# Magnetic buoyancy load and plastic depth of an abrasive sphere

## Statement

A nonmagnetic sphere of diameter $d$ lies in a magnetised polishing fluid and touches a flat workpiece. The field magnitude $H$ falls towards the workpiece at the rate $G=|\nabla H|$, and the fluid has magnetisation $M$. The fluid presses the sphere towards the weaker field, and so against the workpiece, with the force

$$F_m=\frac{\pi d^3}{6}\,\mu_0 M G .$$

If the contact is fully plastic and shallow, this force accounts for the depth

$$\delta_m=\frac{F_m}{\pi d H_v}=\frac{\mu_0 M G\,d^2}{6H_v},$$

where $H_v$ is the hardness in pressure units. When other forces also press on the sphere, $\delta_m$ is the share of the depth due to the magnetic force. When the magnetic force acts alone, a permanent dent requires in addition

$$\mu_0 M G\,d\;\ge\;\frac{27\pi^2\kappa^3H_v^3}{32E_r^2},$$

where $E_r$ is the plane-strain modulus of the workpiece and $\kappa H_v$ is the mean contact pressure at which plastic flow begins.

## Conventions and premises

SI units are used, with $\mathbf B=\mu_0(\mathbf H+\mathbf M)$. The unit vector $\hat{\mathbf s}$ points into the workpiece, so $\nabla H=-G\hat{\mathbf s}$ with $G>0$.

1. The fluid is a continuum on the scale of $d$. It is at rest, carries no electric current, and has $\mathbf M$ parallel to $\mathbf H$.
2. $M\ll H$. The force is calculated to first order in $M$, so $\mathbf H$ is the field of the outer sources alone.
3. $M$ and $\nabla H$ are uniform over the region occupied by the sphere.
4. The fluid pressure is integrated over the whole sphere. Weight, ordinary buoyancy, mechanical loads and the correction for fluid missing from the contact spot are collected in a separate normal load $W$.
5. The sphere is rigid. In fully plastic contact the dent follows the sphere without pile-up or sink-in, and $H_v$ is the normal load divided by the projected contact area.
6. Before plastic flow begins, the workpiece is an isotropic, linearly elastic half-space. The contact is small compared with $d$, frictionless and free of adhesion.

A hardness quoted per unit area of inclined pyramid facets is converted to the convention of premise 5 by dividing it by $\cos\beta$, where $\beta$ is the angle between facet and surface. The projected area is $\cos\beta$ times the facet area.

## Proof

### Step 1: force density in the fluid

The Kelvin force on dipoles of density $\mathbf M$ in the outer field is, per unit volume,

$$\mathbf f=\mu_0(\mathbf M\cdot\nabla)\mathbf H .$$

Since $\mathbf M=(M/H)\mathbf H$, this becomes

$$\mathbf f=\mu_0\frac{M}{H}(\mathbf H\cdot\nabla)\mathbf H .$$

The vector identity

$$(\mathbf H\cdot\nabla)\mathbf H=\tfrac12\nabla H^2-\mathbf H\times(\nabla\times\mathbf H)$$

loses its last term because $\nabla\times\mathbf H=0$ in the current-free fluid. With $\tfrac12\nabla H^2=H\nabla H$,

$$\mathbf f=\mu_0M\nabla H .$$

### Step 2: pressure around the sphere

In a fluid at rest the pressure gradient balances the force density. The gravitational part is already assigned to $W$, which leaves

$$\nabla p=\mu_0M\nabla H=-\mu_0MG\,\hat{\mathbf s}.$$

Let $s$ be the distance from the sphere's centre along $\hat{\mathbf s}$. Integration gives

$$p(s)=p_c-\mu_0MG\,s ,$$

where $p_c$ is the value of this linear function at $s=0$. The pressure is higher on the side away from the workpiece.

A magnetised fluid also exerts a normal traction $\mu_0M_n^2/2$ at its boundary, where $M_n$ is the normal component of $\mathbf M$. This term is of second order in $M$ and is dropped under premise 2.

### Step 3: force on the sphere

The sphere is nonmagnetic, so the field exerts no direct force on it. The force comes from the fluid pressure. Let $\theta$ be the angle between the outward normal and $\hat{\mathbf s}$. On the surface $s=(d/2)\cos\theta$, and a ring has area $2\pi(d/2)^2\sin\theta\,d\theta$. The force component along $\hat{\mathbf s}$ is

$$F_m=-2\pi\left(\frac d2\right)^2\int_0^\pi\left[p_c-\mu_0MG\frac d2\cos\theta\right]\cos\theta\sin\theta\,d\theta .$$

The constant pressure contributes zero because $\int_0^\pi\cos\theta\sin\theta\,d\theta=0$. With $\int_0^\pi\cos^2\theta\sin\theta\,d\theta=2/3$,

$$F_m=2\pi\left(\frac d2\right)^3\mu_0MG\,\frac23=\frac{\pi d^3}{6}\mu_0MG .$$

The positive sign means that the force points into the workpiece. The components at right angles to $\hat{\mathbf s}$ vanish by rotational symmetry of the pressure.

### Step 4: depth of a fully plastic contact

A sphere sunk to depth $\delta$ has a contact circle of radius $a$ at height $d/2-\delta$ below its centre. Pythagoras' theorem gives

$$a^2=\left(\frac d2\right)^2-\left(\frac d2-\delta\right)^2=\delta(d-\delta).$$

For a total normal load $L$, the definition of hardness then requires

$$L=\pi H_v\,\delta(d-\delta).$$

The root that vanishes with the load is

$$\delta=\frac d2\left[1-\sqrt{1-\frac{4L}{\pi d^2H_v}}\,\right].$$

For $\delta\ll d$ the load equation reduces to $L=\pi dH_v\delta$, hence

$$\delta=\frac{L}{\pi dH_v}.$$

Now put $L=W+F_m$. The shallow depth is linear in the load, so the magnetic force contributes

$$\delta_m=\frac{W+F_m}{\pi dH_v}-\frac{W}{\pi dH_v}=\frac{F_m}{\pi dH_v}=\frac{\mu_0MGd^2}{6H_v}.$$

This share is independent of $W$ as long as the contact is fully plastic and shallow both with and without $F_m$. If $W=0$, it is the whole depth, provided that $F_m$ alone produces a fully plastic contact.

### Step 5: condition for a dent from the magnetic force alone

Hertz's law for a rigid sphere of radius $d/2$ on an elastic half-space reads

$$a^3=\frac{3Ld}{8E_r},\qquad E_r=\frac{E}{1-\nu^2},$$

with Young's modulus $E$ and Poisson's ratio $\nu$ of the workpiece. Let plastic flow begin when the mean pressure $L/(\pi a^2)$ reaches $p_Y=\kappa H_v$. At that point $L=\pi a^2p_Y$, and Hertz's law gives

$$a=\frac{3\pi p_Yd}{8E_r}.$$

The threshold load is therefore

$$L_Y=\pi p_Y a^2=\frac{9\pi^3\kappa^3H_v^3d^2}{64E_r^2}.$$

Below $L_Y$ the contact is elastic and recovers on unloading. Setting $F_m\ge L_Y$ and dividing by $\pi d^2/6$ yields the condition in the statement. It is necessary for a permanent dent; the depth formula further requires that the mean pressure has risen from $\kappa H_v$ to $H_v$. $\square$

## Numerical illustration: a ceria particle against fused silica

The particle is modelled as a rigid, nonmagnetic sphere with $d=$ 1000 nm. The model workpiece, standing for fused silica, has an assumed hardness $H_v=$ 9 GPa, an assumed plane-strain modulus $E_r=$ 70 GPa and an assumed onset fraction $\kappa=$ 0.3. The assumed fluid and field parameters are $M=$ 4 × 10⁴ A/m, $H=$ 4 × 10⁵ A/m and $G=$ 2 × 10⁷ A/m². The ratio $M/H$ is 0.10.

| Quantity | Model value |
|---|---|
| Magnetic force density $\mu_0MG$ | 1.01 × 10⁶ N/m³ |
| Magnetic load $F_m$ | 5.26 × 10⁻¹³ N |
| Load at onset of plastic flow $L_Y$ | 1.75 × 10⁻⁵ N |
| Ratio $L_Y/F_m$ | 3.33 × 10⁷ |
| Plastic depth share $\delta_m$ | 1.86 × 10⁻⁸ nm |

Since $F_m<L_Y$, the magnetic force alone leaves no permanent dent in this model. The tabulated $\delta_m$ is the share it would add if another load $W$ kept the contact fully plastic and shallow. This share is smaller than the Bohr radius, 0.0529 nm, so it is a formal continuum value and does not describe a separate layer of displaced atoms.

Could a larger sphere dent the workpiece by the magnetic force alone? The figure compares $F_m$ with the onset load $L_Y$ as the diameter varies, with $H_v=$ 9 GPa, $E_r=$ 70 GPa, $\kappa=$ 0.3, $M=$ 4 × 10⁴ A/m and $G=$ 2 × 10⁷ A/m² held fixed. The magnetic load rises more steeply, as $d^3$ against $d^2$, but at the right-hand edge, where $d=$ 1.00 × 10⁵ nm, it is still smaller than $L_Y$ by a factor of 3.3 × 10⁵.

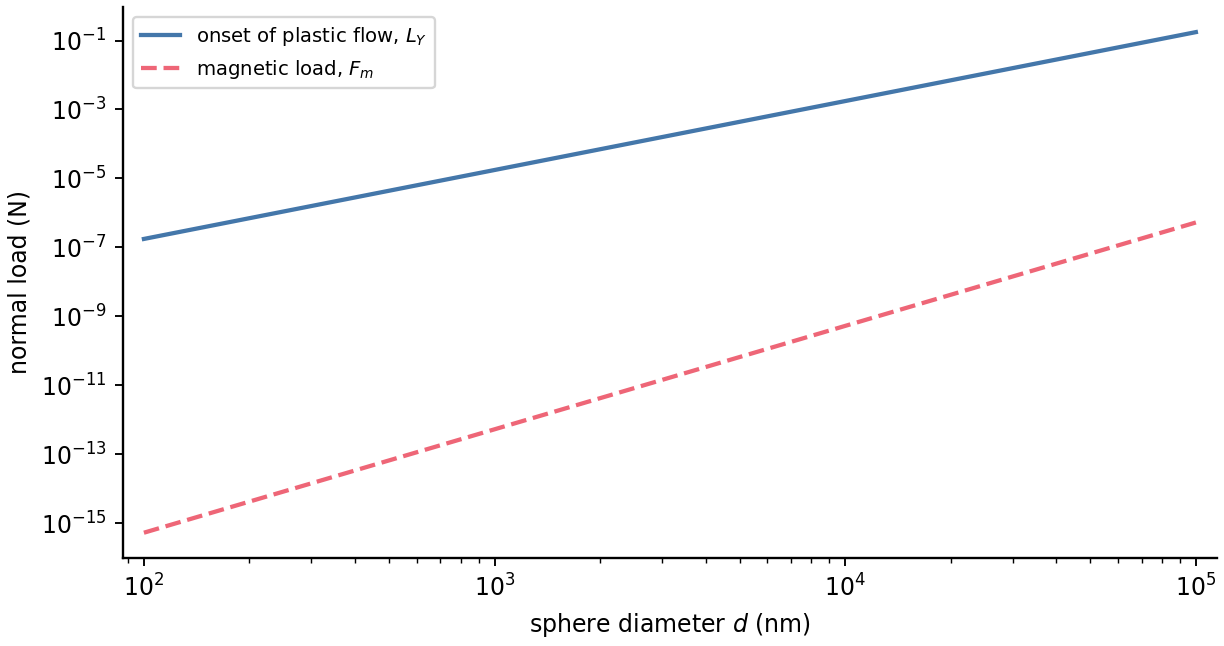

